Capacitance scatter of a gate with few polymorphic grains

Problem

A model ZrO₂ gate is a square of edge L = 50 nm with oxide thickness d = 5 nm. The oxide consists of square columnar grains of edge g = 10 nm, which tile the gate and run from one electrode to the other. Each column is independently tetragonal with assumed probability p = 0.7, and otherwise monoclinic. The assumed relative permittivities along the film normal are εₜ = 40 (tetragonal) and εₘ = 20 (monoclinic). Fringing fields are neglected, and there is no interface layer.

(a) Find the mean capacitance and its relative scatter, defined as standard deviation divided by mean, over gates with this same grain layout.

(b) In a second layout, the four grains at each corner of the gate are replaced by one column of edge 20 nm. Each large column takes a single phase, with the same p. Find the new relative scatter.

Solution

Step 1: capacitance of one gate. All columns share the same voltage and thickness, so they act as parallel capacitors. With column areas aᵢ and permittivities εᵢ,

C = (ε₀/d) Σ aᵢεᵢ.

Step 2: mean. Write εᵢ = εₘ + (εₜ − εₘ)sᵢ, where sᵢ = 1 with probability p and sᵢ = 0 otherwise. The mean of sᵢ is p. With A = Σ aᵢ,

⟨C⟩ = ε₀Aε̄/d, where ε̄ = pεₜ + (1 − p)εₘ.

Step 3: variance. Since sᵢ² = sᵢ, the variance of sᵢ is p − p² = p(1 − p). The columns are independent, so their variances add:

σ² = (ε₀/d)² (εₜ − εₘ)² p(1 − p) Σ aᵢ².

Step 4: relative scatter. Dividing σ by ⟨C⟩ gives

σ/⟨C⟩ = |εₜ − εₘ| √[p(1 − p)/N_eff] / ε̄, where N_eff = (Σ aᵢ)²/Σ aᵢ².

For N equal areas a, N_eff = (Na)²/(Na²) = N.

Part (a)

The gate area is A = L² = 2500 nm², and each grain covers g² = 100 nm². Hence N_eff = N = 25.

The mean permittivity is ε̄ = 0.7 × 40 + 0.3 × 20 = 34.

With ε₀ = 8.854 × 10⁻¹² F/m,

⟨C⟩ = ε₀Aε̄/d = 151 aF.

The relative scatter is

σ/⟨C⟩ = |40 − 20| × √(0.7 × 0.3/25) / 34 = 5.39 %,

which corresponds to σ = 8.11 aF.

Part (b)

The four large columns cover 400 nm² each, and nine small ones remain. Therefore

Σ aᵢ² = 4 × (400 nm²)² + 9 × (100 nm²)² = 7.30 × 10⁵ nm⁴,

N_eff = (2500 nm²)² / (7.30 × 10⁵ nm⁴) = 8.56.

This is less than the number of columns, 13, because the large columns carry more weight in Σ aᵢ². The relative scatter becomes

σ/⟨C⟩ = 9.21 %.

The mean capacitance is unchanged, since A and ε̄ are the same. The scatter has grown by the factor √(25/8.56) = 1.71.

The layout of equal grains is compared with that of four large corner columns by plotting σ/⟨C⟩ against p, with L = 50 nm, g = 10 nm, εₜ = 40 and εₘ = 20 held fixed. The large columns raise the scatter by the same factor at every p between 0 and 1, and at both ends it vanishes because all columns have the same phase. Both curves peak at p = 1/3, on the monoclinic-rich side.

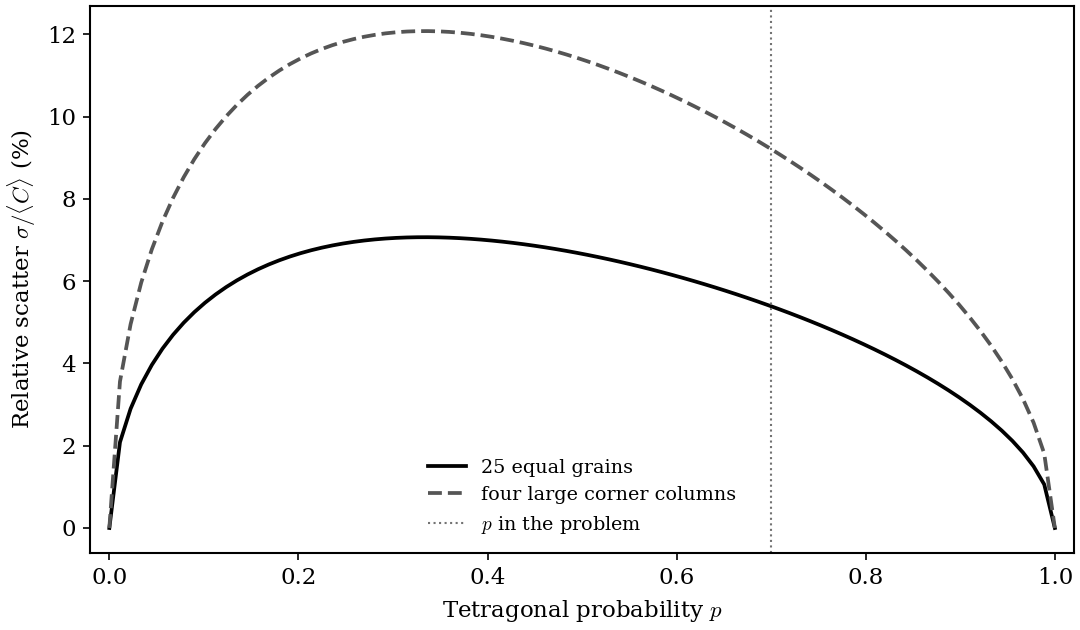

